Linewidth density under combined dose and focus noise

Statement

Let the linewidth CD deviate from its target CD₀ by

x = CD − CD₀ = g + b f², with b > 0.  (1)

The dose term g is normal with zero mean and standard deviation S. The defocus f, measured from best focus, is normal with zero mean and standard deviation s. The two are independent, and (1) is taken to hold for all g and f, with no cross term. With the length a = b s², the probability density of x is

p(x) = exp(−x²/(2S²) + z²/4) D(−1/2, z) / (2√(πaS)), where z = S/(2a) − x/S.  (2)

Here D(−1/2, z) is the parabolic cylinder function of order −1/2,

D(−1/2, z) = (1/√π) exp(−z²/4) ∫₀^∞ t^(−1/2) exp(−t²/2 − zt) dt.  (3)

For large positive x the density falls as x^(−1/2) exp(−x/(2a)), more slowly than any Gaussian. In the model below, a Gaussian of equal mean and variance underestimates the fraction of lines out of tolerance by a factor of 230.

Angle brackets denote averages. The standard normal density is φ(v) = exp(−v²/2)/√(2π), and its upper tail is Q(v) = ½ erfc(v/√2).

Setting

A gate level has CD₀ = 32 nm and a tolerance of ±10 percent, so the limit on |x| is L = 3.2 nm. The fraction of lines outside the tolerance may be at most 10⁻⁴. Write P₊ for the probability of x > L and P₋ for that of x < −L.

Four model parameters are assumed: a linewidth slope of magnitude 50 nm per unit relative dose error, a dose standard deviation of 1 percent, a focus coefficient b = 0.0008 nm⁻¹, and s = 20 nm. The first two multiply to S = 0.50 nm, and the last two give a = 0.32 nm. All probabilities below belong to this model.

A wrong attempt

The following argument is wrong, and so is its verdict.

(W1) Since ⟨g⟩ = 0 and ⟨f²⟩ = s², the mean of x is a.

(W2) Since ⟨f⁴⟩ = 3s⁴, the variance of b f² is 3a² − a² = 2a². Variances of independent terms add, so σ² = S² + 2a² and σ = 0.674 nm.

(W3) Both noise sources are normal, so x is normal with mean a and standard deviation σ.

(W4) The upper limit lies 4.27σ above the mean and the lower limit 5.22σ below it. Hence P₊ = Q((L − a)/σ) = 9.75 × 10⁻⁶ and P₋ = Q((L + a)/σ) = 8.97 × 10⁻⁸.

(W5) The total, 9.84 × 10⁻⁶, is below the allowance, so the level passes.

The symptom

The answer violates two bounds that follow directly from (1).

A line is too wide whenever b f² > L and g > 0 hold together. The first event means |f|/s > √(L/a) and has probability 2Q(√(L/a)). The second is independent of it and has probability 1/2. Therefore

P₊ ≥ Q(√(L/a)) = 7.83 × 10⁻⁴.  (4)

This subset of the wide lines is already 80 times the figure that (W4) gives for all of them, and it exceeds the allowance by itself.

On the other side, b f² ≥ 0 implies x ≥ g. A line that is too narrow must therefore have g < −L, so

P₋ ≤ Q(L/S) = 7.77 × 10⁻¹¹.  (5)

The figure in (W4) is 1200 times this upper bound. The attempt puts too little probability on the wide side and too much on the narrow side: it has made a one-sided disturbance symmetric.

The faulty line

Lines (W1) and (W2) are correct. The fault is (W3). A linear combination of independent normal variables is normal, but x contains the square of f.

The cumulants show the difference. For k < 1/(2a), Gaussian integration gives ⟨exp(kg)⟩ = exp(S²k²/2) and ⟨exp(kbf²)⟩ = (1 − 2ak)^(−1/2). By independence,

ln⟨exp(kx)⟩ = S²k²/2 − ½ ln(1 − 2ak).  (6)

The first three derivatives at k = 0 are the mean a, the variance S² + 2a² and the third cumulant 8a³. A normal variable has zero third cumulant, whereas here the skewness is 8a³/σ³ = 0.85. Line (W3) amounts to cutting the series of (6) after k².

The mended derivation

Put u = b f². Each u > 0 comes from two defocus values, f = ±√(u/b), and for each |df/du| = 1/(2√(bu)). Adding both contributions gives the density

w(u) = exp(−u/(2a)) / √(2πau) for u > 0.

The density of a sum of independent variables is the convolution of their densities:

p(x) = [1/(2πS√a)] ∫₀^∞ u^(−1/2) exp(−u/(2a) − (x − u)²/(2S²)) du.

Substitute u = St. The exponent becomes

−St/(2a) − (x − St)²/(2S²) = −x²/(2S²) − t²/2 − zt,

with z as in (2), and u^(−1/2) du becomes √S t^(−1/2) dt. Thus

p(x) = [exp(−x²/(2S²)) / (2π√(aS))] ∫₀^∞ t^(−1/2) exp(−t²/2 − zt) dt.

By (3) the integral equals √π exp(z²/4) D(−1/2, z), which proves (2).

For evaluation, the standard relations to the modified Bessel functions K and I, with the order written first, are

D(−1/2, z) = √(z/(2π)) K(1/4, z²/4) for z > 0,

D(−1/2, z) = ½√(π|z|) [I(−1/4, z²/4) + I(1/4, z²/4)] for z < 0.

The tail probabilities are the integrals of (2) beyond the limits. Equivalently, fix v = f/s, so that x is normal with mean av² and standard deviation S, and then average over v:

P₊ = 2∫₀^∞ φ(v) Q((L − av²)/S) dv,

P₋ = 2∫₀^∞ φ(v) Q((L + av²)/S) dv.  (7)

The long tail follows from the limit z → −∞. For large argument y, both functions I behave as exp(y)/√(2πy), so D(−1/2, z) behaves as √(2/|z|) exp(z²/4). Put x₁ = S²/(2a). Then S|z| = x − x₁, and z²/2 − x²/(2S²) = S²/(8a²) − x/(2a). Hence, as x → ∞,

p(x) ≈ exp(S²/(8a²) − x/(2a)) / √(2πa(x − x₁)).  (8)

The decay length 2a is independent of S. Integrating (8) from L upward with the substitution x − x₁ = av² gives, for large L,

P₊ ≈ 2 exp(−S²/(8a²)) Q(√((L − x₁)/a)).  (9)

Size of the error

At the 10 percent limit, (7) gives P₊ = 0.00227 and P₋ = 2.52 × 10⁻¹¹. These satisfy (4) and (5). The asymptotic form (9) gives 0.00225, which is 0.91 percent below the value from (7).

On a logarithmic scale the density (2) runs out on the wide side in a nearly straight line, the tail (8), while the Gaussian of equal mean and variance falls away as a parabola. Both are drawn for S = 0.50 nm and a = 0.32 nm, with the limits marked at ±3.2 nm. The curves are close near the peak, but the Gaussian lies far too low at x = L and far too high at x = −L.

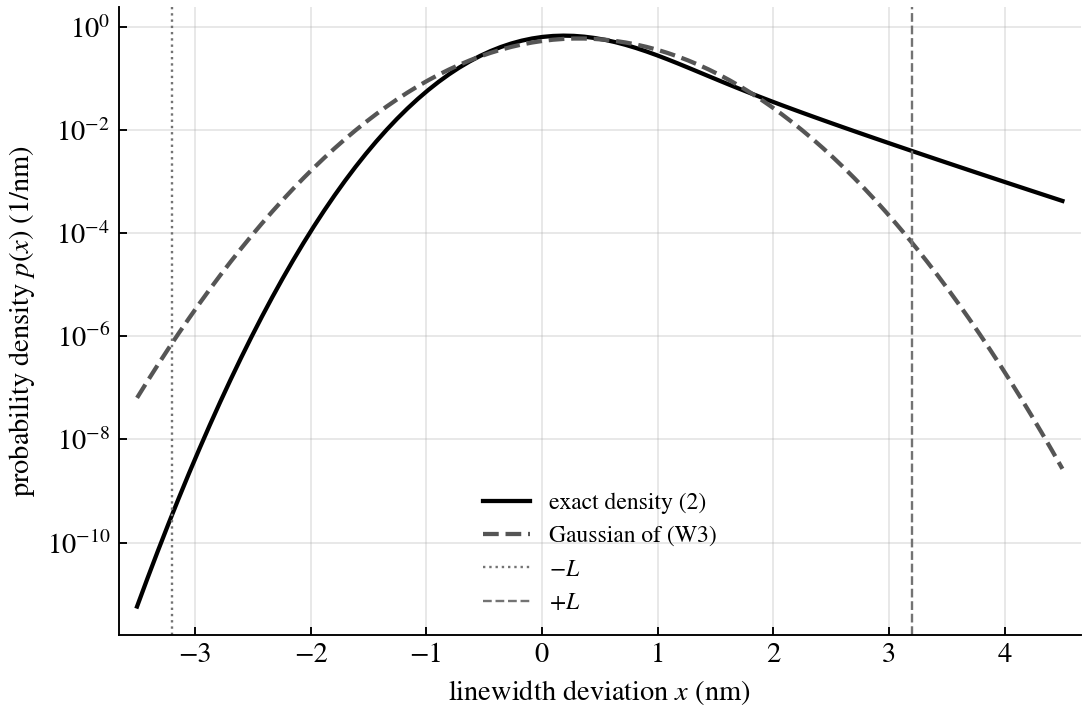

The upper tail at four limits compares as follows.

Limit (percent of CD₀) | Gaussian P₊ (wrong) | P₊ from (7) | Ratio of (7) to Gaussian
2.5 | 0.238 | 0.202 | 0.85
5 | 0.0288 | 0.0402 | 1.4
7.5 | 0.00102 | 0.00916 | 9.0
10 | 9.75 × 10⁻⁶ | 0.00227 | 230

At the two tightest limits the Gaussian is within a factor of 2, so agreement there does not validate it farther out. The ratio grows without bound with L, because the leading term of ln P₊ is −L/(2a) by (9), against −L²/(2σ²) for the Gaussian.

The total fraction out of tolerance is 0.00227, against the wrong value 9.84 × 10⁻⁶, a factor of 230. It is 23 times the allowance, so the level fails. Since a is proportional to s², tighter focus control shortens the tail: with s reduced to 15 nm and the other parameters unchanged, a = 0.18 nm, and (7) gives a total of 7.4 × 10⁻⁵, which meets the allowance.